\section*{Keating strain energy of a tetrahedral random network}

An amorphous silicon network of the Wooten--Winer--Weaire type joins each atom to four others, as the diamond crystal does, but its bond lengths and bond angles are spread about the crystal values. This guide derives the strain energy per atom from those two spreads and takes the force constants from the elasticity of the crystal. Pause at each line marked \textbf{Predict} and write down an answer before reading on.

\subsection*{1. Premises and conventions}

The network has $N$ atoms in a periodic box. Each atom has four bonds, and the list of bonds is fixed. Let $\mathbf r_{ij}$ be the vector from atom $i$ to its bonded neighbour $j$, and let $d$ be the bond length of the unstrained crystal. The energy is the Keating energy
\begin{equation}
E=\frac{3\alpha}{8d^2}\sum_{\mathrm{bonds}}\left(r_{ij}^2-d^2\right)^2+\frac{3\beta}{8d^2}\sum_{\mathrm{angles}}\left(\mathbf r_{ij}\cdot\mathbf r_{ik}+\frac{d^2}{3}\right)^2 .
\label{keating}
\end{equation}
Each bond is counted once. Each angle, formed by two bonds that meet at an atom, is also counted once. The force constants $\alpha$ and $\beta$ are positive and have the same values in the crystal and in the network.

The counting convention matters. If the first sum ran over every atom and its four neighbours, each bond would appear twice, and the same energy would need the prefactor $3\alpha/(16d^2)$.

\textbf{Predict:} how many bonds and how many angles are there per atom?

Four bonds leave each atom, and each bond is shared by two atoms, so there are $2N$ bonds. Four bonds at an atom form $4\cdot3/2=6$ pairs, and each pair belongs to that atom alone, so there are $6N$ angles.

The tetrahedral angle $\theta_0$ is defined by
\begin{equation}
\cos\theta_0=-\frac13,\qquad \sin\theta_0=\frac{2\sqrt2}{3}.
\label{tetra}
\end{equation}
In the unstrained crystal every bond has length $d$ and every angle equals $\theta_0$. Both brackets in (\ref{keating}) then vanish, so $E=0$. The energy of the network is therefore its excess over the crystal within this model.

Write each bond length as $r=d+u$ and each angle as $\theta=\theta_0+\delta$, with $\delta$ in radians. The derivation assumes that $u/d$ and $\delta$ are small and keeps terms up to second order in them.

\subsection*{2. The energy of one bond}

\textbf{Predict:} the bracket $r^2-d^2$ contains a term linear in $u$ and one quadratic in $u$. Which of them enters the energy at second order?

The bracket is $2du+u^2$. Its square begins with $4d^2u^2$, and the remaining terms are of third and fourth order. The linear part is enough, and one bond contributes
\begin{equation}
e_{\mathrm{bond}}=\frac{3\alpha}{8d^2}\,4d^2u^2=\frac32\,\alpha u^2 .
\label{bond}
\end{equation}

The same reasoning applies to the angle bracket: it vanishes in the reference state, so its linear part alone fixes the energy to second order.

\subsection*{3. The energy of one angle}

Let the two bonds of an angle have lengths $d+u$ and $d+u'$. Their scalar product is
\begin{equation}
\mathbf r\cdot\mathbf r'=(d+u)(d+u')\cos(\theta_0+\delta).
\label{dot}
\end{equation}

\textbf{Predict:} if both bonds are stretched while the angle stays at $\theta_0$, does the $\beta$ term remain zero?

It does not. The scalar product contains the lengths as well as the angle. To first order,
\begin{equation}
\mathbf r\cdot\mathbf r'+\frac{d^2}{3}=d\cos\theta_0\,(u+u')-d^2\sin\theta_0\,\delta=-\frac d3(u+u')-\frac{2\sqrt2}{3}d^2\delta .
\label{lin}
\end{equation}
The constant terms have cancelled because $d^2\cos\theta_0=-d^2/3$. Squaring the right-hand side gives
\begin{equation}
\frac{d^2}{9}(u+u')^2+\frac{4\sqrt2}{9}d^3(u+u')\delta+\frac89d^4\delta^2 .
\label{square}
\end{equation}
Multiplication by $3\beta/(8d^2)$ gives the energy of one angle,
\begin{equation}
e_{\mathrm{angle}}=\frac{\beta}{24}(u+u')^2+\frac{\sqrt2}{6}\beta d\,(u+u')\delta+\frac13\beta d^2\delta^2 .
\label{angle}
\end{equation}
The last term is the energy of pure bending. The first term is the cost of stretching at fixed angle, and it contains the squares $u^2$ and $u'^2$. These squares survive even when the products of different deviations average to zero.

\subsection*{4. Summing over the network}

Four averages are needed. Let $\langle u^2\rangle$ be the average over the $2N$ bonds and $\langle\delta^2\rangle$ the average over the $6N$ angles. Let $\langle uu'\rangle$ be the average over all angles of the product of the two length deviations. Let $\langle u\delta\rangle$ be the average over the $12N$ combinations of an angle with one of its two bonds.

The bonds contribute $2N\cdot\frac32\alpha\langle u^2\rangle=3N\alpha\langle u^2\rangle$.

\textbf{Predict:} in how many angles does a given bond take part?

At each of its two ends a bond meets three others, so it belongs to six angles. The squares in the first term of (\ref{angle}) therefore sum to
\begin{equation}
\frac{\beta}{24}\sum_{\mathrm{angles}}\left(u^2+u'^2\right)=\frac{\beta}{24}\cdot6\cdot2N\langle u^2\rangle=\frac{N\beta}{2}\langle u^2\rangle .
\label{diag}
\end{equation}
The product of the two length deviations contributes
\begin{equation}
\frac{\beta}{24}\cdot2\cdot6N\langle uu'\rangle=\frac{N\beta}{2}\langle uu'\rangle .
\label{uu}
\end{equation}
The mixed term has $12N$ combinations, and the pure bending term has $6N$ angles:
\begin{equation}
\frac{\sqrt2}{6}\beta d\cdot12N\langle u\delta\rangle=2\sqrt2\,N\beta d\,\langle u\delta\rangle,\qquad \frac13\beta d^2\cdot6N\langle\delta^2\rangle=2N\beta d^2\langle\delta^2\rangle .
\label{mixed}
\end{equation}
Adding all contributions and dividing by $N$ gives the full second-order result,
\begin{equation}
\frac EN=\left(3\alpha+\frac\beta2\right)\langle u^2\rangle+\frac\beta2\langle uu'\rangle+2\sqrt2\,\beta d\,\langle u\delta\rangle+2\beta d^2\langle\delta^2\rangle .
\label{full}
\end{equation}

Now add the premise that the cross averages vanish:
\begin{equation}
\langle uu'\rangle=0,\qquad \langle u\delta\rangle=0 .
\label{uncorr}
\end{equation}
This holds, for example, if the $u$ have zero mean and are statistically independent of each other and of the $\delta$. The energy per atom becomes
\begin{equation}
\frac EN=\left(3\alpha+\frac\beta2\right)\langle u^2\rangle+2\beta d^2\langle\delta^2\rangle .
\label{main}
\end{equation}

\textbf{Predict:} suppose every bond is stretched by the same amount $u$ and no angle changes. Which of the two formulas, (\ref{full}) or (\ref{main}), applies?

Here $\langle uu'\rangle=u^2$, so the premise (\ref{uncorr}) fails and (\ref{full}) applies. It gives
\begin{equation}
\frac EN=(3\alpha+\beta)u^2 .
\label{dilation}
\end{equation}
Section 6 recovers this combination of force constants in the bulk modulus.

\subsection*{5. From the angular spread to $\langle\delta^2\rangle$}

A structural model is described by the standard deviation $\sigma$ of its bond angles about their mean. Equation (\ref{main}) needs the mean square deviation from $\theta_0$ instead. The two are related by
\begin{equation}
\langle\delta^2\rangle=\sigma^2+\langle\delta\rangle^2 .
\label{variance}
\end{equation}

\textbf{Predict:} can all six angles at one atom open together to first order?

Let $\mathbf n_1,\dots,\mathbf n_4$ be the unit vectors along the four bonds of an atom. The squared length of their sum is
\begin{equation}
\left|\sum_i\mathbf n_i\right|^2=4+2\sum_{i<j}\cos\theta_{ij}.
\label{sumn}
\end{equation}
For a regular tetrahedron the vector sum is zero. Let the unit vectors differ from those of a suitably oriented regular tetrahedron by amounts of order $\eta$. The vector sum is then of order $\eta$, and its square is of order $\eta^2$. Hence
\begin{equation}
\sum_{i<j}\cos\theta_{ij}=-2+O(\eta^2).
\label{cossum}
\end{equation}
Expanding the six cosines about $\theta_0$ gives a second expression for the same sum,
\begin{equation}
\sum_{i<j}\cos\theta_{ij}=-2-\sin\theta_0\sum_{i<j}\delta_{ij}+O(\eta^2).
\label{cosexp}
\end{equation}
Since $\sin\theta_0$ is not zero, comparison shows that $\sum\delta_{ij}$ is of order $\eta^2$. The six angles cannot all open at first order: if some open, others close.

The mean $\langle\delta\rangle$ is thus of second order, and its square is of fourth order. At the order kept here,
\begin{equation}
\langle\delta^2\rangle=\sigma^2 .
\label{sigma}
\end{equation}
With $s=\sqrt{\langle u^2\rangle}/d$ for the relative root-mean-square bond-length deviation, the working formula is
\begin{equation}
\frac EN=\left(3\alpha+\frac\beta2\right)d^2s^2+2\beta d^2\sigma^2 .
\label{working}
\end{equation}

\subsection*{6. Force constants from the crystal}

The constants $\alpha$ and $\beta$ follow from the elastic constants of the diamond crystal with cubic lattice constant $a$. The four bonds of an atom on one sublattice are
\begin{equation}
\mathbf b_1=\frac a4(1,1,1),\quad \mathbf b_2=\frac a4(1,-1,-1),\quad \mathbf b_3=\frac a4(-1,1,-1),\quad \mathbf b_4=\frac a4(-1,-1,1).
\label{vectors}
\end{equation}
Their length gives $d=\sqrt3\,a/4$, so the common factor in (\ref{keating}) is $3/(8d^2)=2/a^2$. The cubic cell of volume $a^3$ holds eight atoms, so the volume per atom is $a^3/8$.

Stretch the crystal along the cube axes by small strains $e_1,e_2,e_3$, and let $T=e_1+e_2+e_3$. The two sublattices may also shift relative to each other by a vector $\mathbf w$, which is added to each of the four bonds.

\textbf{Predict:} does this strain drive a shift $\mathbf w$?

To first order, the bond bracket is
\begin{equation}
r_i^2-d^2=\frac{a^2}{8}T+2\,\mathbf b_i\cdot\mathbf w .
\label{bondstrain}
\end{equation}
When this is squared and summed over the four bonds, the term linear in $\mathbf w$ is proportional to $T\sum_i\mathbf b_i\cdot\mathbf w$. It vanishes because the $\mathbf b_i$ sum to zero.

For the pair $(1,2)$ the angle bracket is
\begin{equation}
\mathbf r_1\cdot\mathbf r_2+\frac{d^2}{3}=\frac{a^2}{8}(e_1-e_2-e_3)+\frac a2w_1=\frac{a^2}{8}(2e_1-T)+\frac a2w_1 .
\label{anglestrain}
\end{equation}
The pair $(3,4)$ has the same strain part but the opposite sign of $w_1$, because $\mathbf b_3+\mathbf b_4=-(\mathbf b_1+\mathbf b_2)$. The mixed terms of these two pairs cancel. The other four pairs behave in the same way for the second and third axes. The strain therefore does not couple to $\mathbf w$.

What remains is the energy of the shift itself. For the bonds, $\sum_i(\mathbf b_i\cdot\mathbf w)^2=a^2w^2/4$. With two bonds per atom, which is half of the four in the sum, they contribute $\frac12\cdot\frac{2\alpha}{a^2}\cdot4\cdot\frac{a^2w^2}{4}=\alpha w^2$. The six angles contribute $\frac{2\beta}{a^2}\cdot2\cdot\frac{a^2w^2}{4}=\beta w^2$. The sum $(\alpha+\beta)w^2$ is smallest at $\mathbf w=0$, so no shift occurs.

Atoms of the other sublattice have bonds $-\mathbf r_i$. All scalar products are unchanged, so their angles have the same energy. With $\mathbf w=0$, two bonds and six angles per atom give
\begin{equation}
\frac EN=2\cdot\frac{2\alpha}{a^2}\cdot\frac{a^4}{64}T^2+2\cdot\frac{2\beta}{a^2}\cdot\frac{a^4}{64}\sum_{k=1}^3(2e_k-T)^2 .
\label{strain1}
\end{equation}
Expanding the last sum gives $4\sum_ke_k^2-4T^2+3T^2=4\sum_ke_k^2-T^2$. Division by the volume $a^3/8$ yields the energy density
\begin{equation}
\mathcal U=\frac1{2a}\left[\alpha T^2+\beta\left(4\sum_ke_k^2-T^2\right)\right].
\label{density}
\end{equation}
For the same strain, cubic elasticity defines
\begin{equation}
\mathcal U=\frac12C_{11}\sum_ke_k^2+C_{12}(e_1e_2+e_2e_3+e_3e_1).
\label{cubic}
\end{equation}

\textbf{Predict:} compare the coefficients of $e_1^2$ and of $e_1e_2$. What are $C_{11}$ and $C_{12}$?

In (\ref{density}) the coefficient of $e_1^2$ is $(\alpha+3\beta)/(2a)$, and that of $e_1e_2$ is $(2\alpha-2\beta)/(2a)$. Therefore
\begin{equation}
C_{11}=\frac{\alpha+3\beta}{a},\qquad C_{12}=\frac{\alpha-\beta}{a}.
\label{elastic}
\end{equation}
The bulk modulus of a cubic crystal is
\begin{equation}
B=\frac{C_{11}+2C_{12}}{3}=\frac{3\alpha+\beta}{3a}.
\label{bulk}
\end{equation}
This agrees with (\ref{dilation}). A uniform strain $e$ has $u=ed$ and energy $(3\alpha+\beta)e^2d^2$ per atom. Dividing by $a^3/8$ and using $d^2=3a^2/16$ gives $3(3\alpha+\beta)e^2/(2a)=\frac92Be^2$, the elastic energy density of a volume change $3e$.

Solving (\ref{elastic}) for the force constants gives
\begin{equation}
\alpha=\frac a4(C_{11}+3C_{12}),\qquad \beta=\frac a4(C_{11}-C_{12}).
\label{invert}
\end{equation}
The bending part of (\ref{working}) can then be written without force constants:
\begin{equation}
2\beta d^2\sigma^2=\frac{3a^3}{32}(C_{11}-C_{12})\sigma^2 .
\label{compact}
\end{equation}

\textbf{Predict:} which elastic stiffness sets the bending energy, that against a change of volume or that against a change of shape?

The difference $C_{11}-C_{12}$ appears. For $e_1=-e_2=e$ and $e_3=0$, equation (\ref{cubic}) gives $\mathcal U=(C_{11}-C_{12})e^2$, and $T=0$ means that the volume is unchanged to first order. The bending energy is set by a stiffness against change of shape.

\subsection*{7. Numerical illustration}

Take a Wooten--Winer--Weaire network of amorphous silicon with an angular spread between $10^\circ$ and $11^\circ$. The compiled elastic constants of crystalline silicon are $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (Oses 2018). The lattice constant $a=0.54$ nm and the relative bond-length deviation $s=0.02$ are assumed parameters of the model, so the energies below belong to the model.

The bond length is $d=\sqrt3\,a/4=0.234$ nm, and (\ref{invert}) gives
\begin{equation}
\alpha=48.3\ \mathrm{N/m},\qquad \beta=13.7\ \mathrm{N/m}.
\label{numbers}
\end{equation}

\textbf{Predict:} by what factor does the bending energy grow between the two ends of the range?

It is quadratic in $\sigma$, so the factor is $(11/10)^2=1.21$. In radians the two spreads are $0.175$ and $0.192$. The bending term in (\ref{working}) is $0.285$ eV per atom at the lower spread and $0.345$ eV per atom at the upper one. The bond-length term is $0.0207$ eV per atom in both cases, less than a tenth of the bending term.

The total Keating strain energy of the model is therefore
\begin{equation}
\frac EN=0.306\ \mathrm{eV}\ \ (\sigma=10^\circ),\qquad \frac EN=0.366\ \mathrm{eV}\ \ (\sigma=11^\circ).
\label{final}
\end{equation}

The bending term overtakes the bond-length term at a spread of about $2.7^\circ$, far below the range of the network. The curves show both terms of (\ref{working}) and their sum against $\sigma$, with $s=0.02$, $a=0.54$ nm and the force constants (\ref{numbers}) held fixed. Between the two marked spreads the total rises with the bending term, while the bond-length term only adds a constant offset.

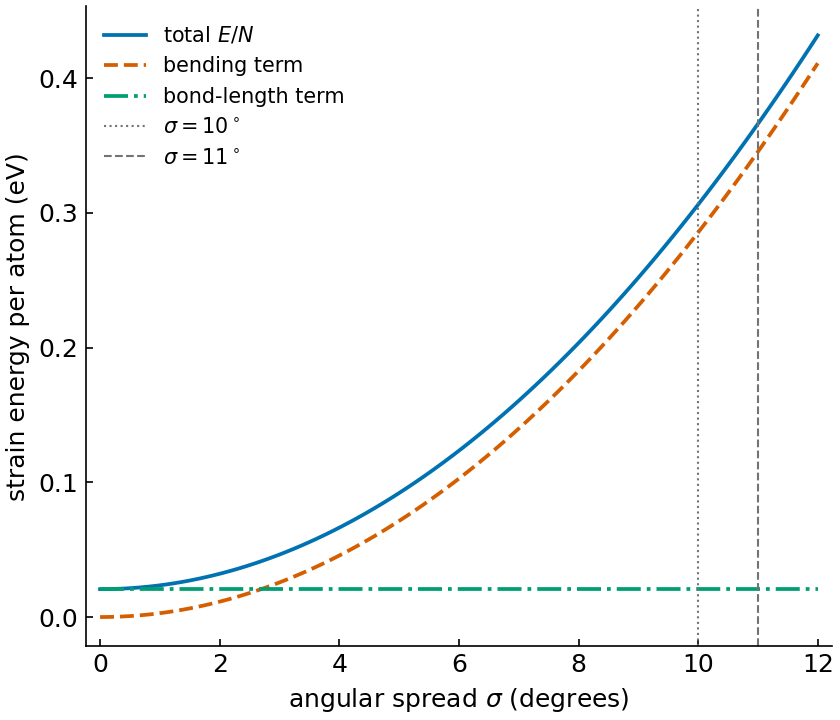

